\section*{Contact-hole size variation from correlated perimeter roughness}

\subsection*{Premises and conventions}

I want the hole-to-hole variance of the mean diameter of a contact hole, given the covariance of its edge along the perimeter. I work with an ensemble of nominally identical holes, each represented by one closed contour in the wafer plane. Angle brackets denote the ensemble average. An overbar denotes the average over the polar angle $\theta$ within one hole,
\begin{equation}
\overline{g}=\frac{1}{2\pi}\int_0^{2\pi} g(\theta)\,d\theta .
\label{eq:bar}
\end{equation}
A barred quantity belongs to a particular hole and is therefore still a random variable over the ensemble. I adopt three premises.

\emph{Premise 1: geometry.} Seen from the nominal centre, the contour has one radius in each direction,
\begin{equation}
r(\theta)=a+u(\theta),\qquad u(\theta+2\pi)=u(\theta),
\label{eq:radius}
\end{equation}
where $a$ is the nominal radius and $u$ is the radial edge deviation. Positive $u$ points outward and enlarges the hole. I keep the origin at the nominal centre for every member of the ensemble.

\emph{Premise 2: mean and variance.} The deviation is a measurable random function whose first two moments are the same at every angle,
\begin{equation}
\langle u(\theta)\rangle=0,\qquad \langle u(\theta)^2\rangle=\sigma^2<\infty .
\label{eq:moments}
\end{equation}
Thus $\sigma$ is one standard deviation of a single edge, measured from the nominal circle.

\emph{Premise 3: covariance.} The covariance of two edge points depends on their angular separation $\varphi=\theta-\theta'$ through the shorter of the two arcs that join them on the nominal circle:
\begin{equation}
\begin{gathered}
\langle u(\theta)u(\theta')\rangle=C(\varphi)=\sigma^2 e^{-s(\varphi)/\xi},\\
s(\varphi)=a\min\bigl(|\varphi|,\,2\pi-|\varphi|\bigr),\qquad |\varphi|\le 2\pi .
\end{gathered}
\label{eq:cov}
\end{equation}
The correlation length $\xi>0$ is the decay length of this exponential. The function $C$ is even and continuous, and it extends to a function of period $2\pi$, as the periodicity of $u$ requires. The largest separation is $s=\pi a$, reached for diametrically opposite points.

I make no assumption about the probability distribution of $u$ beyond these moments. The two lengths $a$ and $\xi$ enter the covariance through the half-perimeter in units of the correlation length, which I call $x$. On the period centred at zero separation,
\begin{equation}
C(\varphi)=\sigma^2 e^{-x|\varphi|/\pi},\qquad |\varphi|\le\pi,\qquad x=\frac{\pi a}{\xi}.
\label{eq:x}
\end{equation}

\subsection*{The mean diameter as a perimeter average}

I define the diameter in the direction $\theta$ as the length of the chord through the nominal centre,
\begin{equation}
d(\theta)=r(\theta)+r(\theta+\pi).
\label{eq:chord}
\end{equation}
The directions $\theta$ and $\theta+\pi$ give the same chord, so each chord occurs once in $0\le\theta<\pi$. The mean diameter $D$ of one hole is the average over this range:
\begin{equation}
D=\frac{1}{\pi}\int_0^{\pi}\bigl[r(\theta)+r(\theta+\pi)\bigr]\,d\theta
=\frac{1}{\pi}\int_0^{2\pi} r(\theta)\,d\theta
=2a+2\overline{u}.
\label{eq:D}
\end{equation}
In the second step I shifted the variable of the second term by $\pi$, which turns that term into the integral over the other half of the circle. The last step uses \eqref{eq:bar} and \eqref{eq:radius}.

By the Cauchy--Schwarz inequality and \eqref{eq:moments}, $\langle|u(\theta)|\rangle\le\sigma$ and $\langle|u(\theta)u(\theta')|\rangle\le\sigma^2$. The angular ranges are finite, so Fubini's theorem lets me exchange ensemble averages with single and double angular integrals. The first such exchange gives $\langle\overline{u}\rangle=0$, and hence
\begin{equation}
\langle D\rangle=2a,\qquad
\operatorname{Var}D=\bigl\langle(D-2a)^2\bigr\rangle=4\bigl\langle\overline{u}^{\,2}\bigr\rangle .
\label{eq:four}
\end{equation}
The factor 4 is the square of the factor 2 between mean radius and mean diameter. The correlation between opposite edges needs no separate term, because both ends of every chord are contained in $\overline{u}$.

\subsection*{The variance}

I write the square of $\overline{u}$ as a double integral, take the ensemble average inside, and insert Premise 3:
\begin{equation}
\bigl\langle\overline{u}^{\,2}\bigr\rangle
=\frac{1}{4\pi^2}\int_0^{2\pi}d\theta'\int_0^{2\pi}d\theta\;C(\theta-\theta').
\label{eq:double}
\end{equation}
At fixed $\theta'$ I substitute $\varphi=\theta-\theta'$ in the inner integral, whose limits become $-\theta'$ and $2\pi-\theta'$. This interval is one full period of $C$. The integral of a periodic function over a period does not depend on where the period starts, so
\begin{equation}
\int_0^{2\pi}C(\theta-\theta')\,d\theta
=\int_{-\theta'}^{2\pi-\theta'}C(\varphi)\,d\varphi
=\int_{-\pi}^{\pi}C(\varphi)\,d\varphi .
\label{eq:shift}
\end{equation}
This is the step at which I use the closure of the contour: every point of the circle has the same set of neighbours at the same distances. The right side does not contain $\theta'$, and the outer integral in \eqref{eq:double} supplies a factor $2\pi$. Since $C$ is even, I can also fold the range onto positive separations:
\begin{equation}
\bigl\langle\overline{u}^{\,2}\bigr\rangle
=\frac{1}{2\pi}\int_{-\pi}^{\pi}C(\varphi)\,d\varphi
=\frac{1}{\pi}\int_0^{\pi}C(\varphi)\,d\varphi .
\label{eq:single}
\end{equation}
For $0\le\varphi\le\pi$ the shorter arc is $s=a\varphi$. Changing to this variable, with $d\varphi=ds/a$, I obtain
\begin{equation}
\bigl\langle\overline{u}^{\,2}\bigr\rangle
=\frac{\sigma^2}{\pi a}\int_0^{\pi a}e^{-s/\xi}\,ds
=\sigma^2\,\frac{\xi}{\pi a}\Bigl(1-e^{-\pi a/\xi}\Bigr).
\label{eq:ubar}
\end{equation}
Substitution into \eqref{eq:four} gives the result,
\begin{equation}
\boxed{\;\operatorname{Var}D
=4\sigma^2\,\frac{\xi}{\pi a}\Bigl[1-\exp\Bigl(-\frac{\pi a}{\xi}\Bigr)\Bigr]\;}
\label{eq:result}
\end{equation}
It holds under Premises 1 to 3, for the diameter defined in \eqref{eq:D}, at any positive ratio $a/\xi$. I made no expansion in $\sigma/a$, since $D$ is linear in $u$. For later use I write the result and the standard deviation $\sigma_D$ of the mean diameter as
\begin{equation}
\operatorname{Var}D=4\sigma^2 f(x),\qquad
\sigma_D=2\sigma\sqrt{f(x)},\qquad
f(x)=\frac{1-e^{-x}}{x}.
\label{eq:f}
\end{equation}

\subsection*{Admissibility of the covariance}

A covariance must assign a non-negative variance to every weighted average of the edge, so I have to show that Premise 3 is consistent on a circle. I expand $C$ in a Fourier series with integer index $n$. Using its evenness, equation \eqref{eq:x} and the variable $t=\varphi/\pi$, I find the coefficients
\begin{equation}
c_n=\frac{1}{2\pi}\int_{-\pi}^{\pi}C(\varphi)\,e^{-in\varphi}\,d\varphi
=\sigma^2\int_0^1 e^{-xt}\cos(n\pi t)\,dt .
\label{eq:cndef}
\end{equation}
The last integrand is the real part of $e^{-(x-in\pi)t}$, and $e^{in\pi}=(-1)^n$. Therefore
\begin{equation}
c_n=\sigma^2\operatorname{Re}\frac{1-(-1)^n e^{-x}}{x-in\pi}
=\sigma^2\,\frac{x\bigl[1-(-1)^n e^{-x}\bigr]}{x^2+n^2\pi^2}.
\label{eq:cn}
\end{equation}
Because $e^{-x}<1$, every $c_n$ is positive. The coefficients fall off as $n^{-2}$ and $C$ is continuous, so the series $\sum_n c_n e^{in\varphi}$ converges absolutely and uniformly to $C$. For a real integrable weight $g$ I may then integrate term by term:
\begin{equation}
\int_0^{2\pi}\!\!\int_0^{2\pi}g(\theta)\,g(\theta')\,C(\theta-\theta')\,d\theta\,d\theta'
=\sum_{n=-\infty}^{\infty}c_n\left|\int_0^{2\pi}g(\theta)\,e^{in\theta}\,d\theta\right|^2\ge 0 .
\label{eq:positive}
\end{equation}
The shorter-arc exponential is thus an admissible covariance for every $x>0$.

The same coefficients tell me which part of the roughness changes the size. I define the mode amplitudes $u_n$ as the angular averages of $u(\theta)e^{-in\theta}$. The substitution that led to \eqref{eq:shift} gives
\begin{equation}
\langle u_n u_m^{*}\rangle
=\frac{c_n}{2\pi}\int_0^{2\pi}e^{i(m-n)\theta'}\,d\theta'
=c_n\,\delta_{nm},
\label{eq:modes}
\end{equation}
where the star denotes complex conjugation and $\delta_{nm}$ is the Kronecker symbol. Setting $\varphi=0$ in the Fourier series of $C$ gives the sum rule
\begin{equation}
\sum_{n=-\infty}^{\infty}c_n=\sigma^2 .
\label{eq:sumrule}
\end{equation}
The edge variance is therefore shared among uncorrelated modes. Every mode with $n\ne0$ averages to zero around the perimeter and drops out of \eqref{eq:D}. What remains is $u_0=\overline{u}$, a uniform expansion or contraction, so $\operatorname{Var}D=4c_0$. Equation \eqref{eq:cn} at $n=0$ gives $c_0=\sigma^2f(x)$, in agreement with \eqref{eq:f}. I can now read $f$ as the fraction of the edge variance that lies in the uniform mode.

\subsection*{Dependence on hole size and correlation length}

From the integral representation
\begin{equation}
f(x)=\int_0^1 e^{-xt}\,dt,\qquad
f'(x)=-\int_0^1 t\,e^{-xt}\,dt<0,
\label{eq:monotone}
\end{equation}
I see that $f$ decreases strictly from 1 to 0 as $x$ runs from zero to infinity. At fixed $\sigma$, the diameter variance grows when the hole shrinks or when the correlation length grows, and it stays below $4\sigma^2$.

For $x\to0$, expansion of the exponential gives $f=1-x/2+O(x^2)$, so $\sigma_D\to2\sigma$. In this limit the sum rule leaves no variance for the other modes, and the edge moves in and out as a whole. For $x\to\infty$ the variance approaches the large-hole form
\begin{equation}
V_\infty=\frac{4\sigma^2\xi}{\pi a},\qquad
\frac{V_\infty}{\operatorname{Var}D}-1=\frac{1}{e^{x}-1},
\label{eq:large}
\end{equation}
where the second relation follows on dividing by \eqref{eq:result}. In this limit, at fixed $\sigma$ and $\xi$, the standard deviation $\sigma_D$ scales as $a^{-1/2}$ and the relative variation $\sigma_D/(2a)$ as $a^{-3/2}$.

The average of $N$ uncorrelated displacements, each of variance $\sigma^2$, has variance $\sigma^2/N$. Equating this to \eqref{eq:ubar} defines an effective number of independent edge segments,
\begin{equation}
N_{\mathrm{eff}}=\frac{1}{f(x)}=\frac{x}{1-e^{-x}} .
\label{eq:neff}
\end{equation}
For large $x$ this approaches $2\pi a/(2\xi)$, one segment for each length $2\xi$ of perimeter. The length is $2\xi$ because the correlation extends to both sides of an edge point, as the two halves of the integral in \eqref{eq:single} show.

\subsection*{Roughness within one hole}

Premise 2 measures the edge from the nominal circle. I define a second roughness $w$ by measuring it from the hole's own mean radius $D/2$, with the origin unchanged:
\begin{equation}
w^2=\overline{(r-D/2)^2}=\overline{(u-\overline{u})^2}=\overline{u^2}-\overline{u}^{\,2}.
\label{eq:w}
\end{equation}
The ensemble average of the first term on the right is $\sigma^2$, and that of the second is given by \eqref{eq:ubar}. Hence
\begin{equation}
\langle w^2\rangle=\sigma^2\bigl[1-f(x)\bigr],\qquad
\sigma^2=\langle w^2\rangle+\tfrac14\operatorname{Var}D .
\label{eq:split}
\end{equation}
The edge variance splits into a part within holes and a part between holes. Eliminating $\sigma^2$, I can express the size variation through the part within holes:
\begin{equation}
\operatorname{Var}D=\frac{4f(x)}{1-f(x)}\,\langle w^2\rangle .
\label{eq:fromw}
\end{equation}
Putting $\langle w^2\rangle$ in place of $\sigma^2$ in \eqref{eq:result} would therefore make the variance too small by the factor $1-f$.

\subsection*{A finite number of chords}

I obtain a second route to \eqref{eq:result} by averaging $M$ equally spaced chords and then letting $M$ grow. Their $2M$ end points lie at the angles $\theta_j=\pi j/M$, and their mean length is
\begin{equation}
D_M=\frac{1}{M}\sum_{j=0}^{M-1}d(\theta_j)=\frac{1}{M}\sum_{j=0}^{2M-1}r(\theta_j).
\label{eq:DM}
\end{equation}
Two end points that are $k$ steps apart along the shorter arc have covariance $\sigma^2q^k$, with $q=e^{-x/M}$. Each point is paired once with itself, with two points at each of the separations $k=1,\dots,M-1$, and with one opposite point at $k=M$. All $2M$ rows of the covariance matrix thus have the same sum, and the finite geometric series gives
\begin{equation}
\operatorname{Var}D_M
=\frac{2\sigma^2}{M}\Bigl[1+2\sum_{k=1}^{M-1}q^k+q^M\Bigr]
=\frac{2\sigma^2}{M}\,\frac{1+q}{1-q}\,\bigl(1-q^M\bigr).
\label{eq:geometric}
\end{equation}
Now $q^M=e^{-x}$ and $(1+q)/(1-q)=\coth[x/(2M)]$. Comparing with \eqref{eq:f}, I find
\begin{equation}
\operatorname{Var}D_M=y\coth y\;\operatorname{Var}D,\qquad y=\frac{x}{2M}.
\label{eq:sampled}
\end{equation}
Since $\tanh y<y$ for $y>0$, a finite set of equally spaced chords has a larger variance than the full perimeter average. As $M\to\infty$, the factor $y\coth y$ tends to 1 and I recover \eqref{eq:result}. For $M=1$, equation \eqref{eq:geometric} reduces to $2\sigma^2(1+e^{-x})$, the variances of two opposite edge points plus twice their covariance.

\subsection*{Numerical illustration: an ArF contact hole}

I take a model contact hole for ArF lithography with a nominal diameter of 60 nm, so that $a$ is 30 nm. I assume a correlation length $\xi$ of 20 nm and a single-edge standard deviation $\sigma$ of 1.5 nm. The values that follow belong to this model.

The half-perimeter is 94.2 nm, which gives $x=4.71$ and $f=0.210$. The perimeter counts as $N_{\mathrm{eff}}=4.76$ independent segments. By \eqref{eq:cn}, the uniform mode carries 21.0\,\% of the edge variance, the pair $n=\pm1$ carries 29.6\,\%, and the higher modes together carry the remaining 49.3\,\%. Equation \eqref{eq:result} gives
\begin{equation}
\operatorname{Var}D=1.89\ \mathrm{nm}^2,\qquad
\sigma_D=1.38\ \mathrm{nm}.
\label{eq:numbers}
\end{equation}
The large-hole form \eqref{eq:large} exceeds this variance by 0.91\,\%. From \eqref{eq:split}, the root-mean-square roughness within a hole, $\langle w^2\rangle^{1/2}$, is 1.33 nm. Using that value in place of $\sigma$ would give a diameter standard deviation of 1.22 nm, below the value in \eqref{eq:numbers}.

The comparison of \eqref{eq:result} with the large-hole form and with the use of $\langle w^2\rangle^{1/2}$ in place of $\sigma$ extends to other hole sizes in the figure, where I plot the three standard deviations against the nominal diameter at fixed $\xi=20$ nm and $\sigma=1.5$ nm and mark the model hole at 60 nm. The curves merge for large holes. As the hole shrinks, the full result rises toward its limit $2\sigma=3.0$ nm, whereas the large-hole form $V_\infty^{1/2}$ grows without bound and the value based on the roughness within a hole passes through a maximum and then falls.

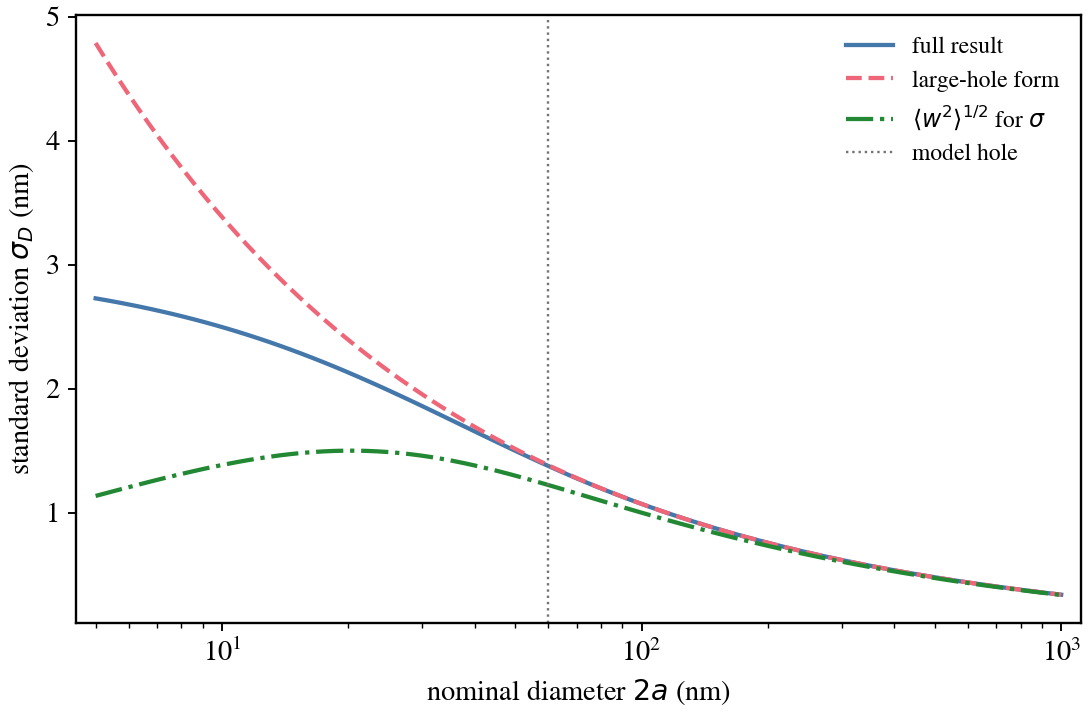

By \eqref{eq:sampled}, the standard deviation is 2.13 nm for a single chord, 1.45 nm for the mean of four chords and 1.40 nm for the mean of eight. For the full perimeter average, the hole-to-hole variation at three standard deviations is $3\sigma_D=4.13$ nm, or 6.88\,\% of the nominal diameter.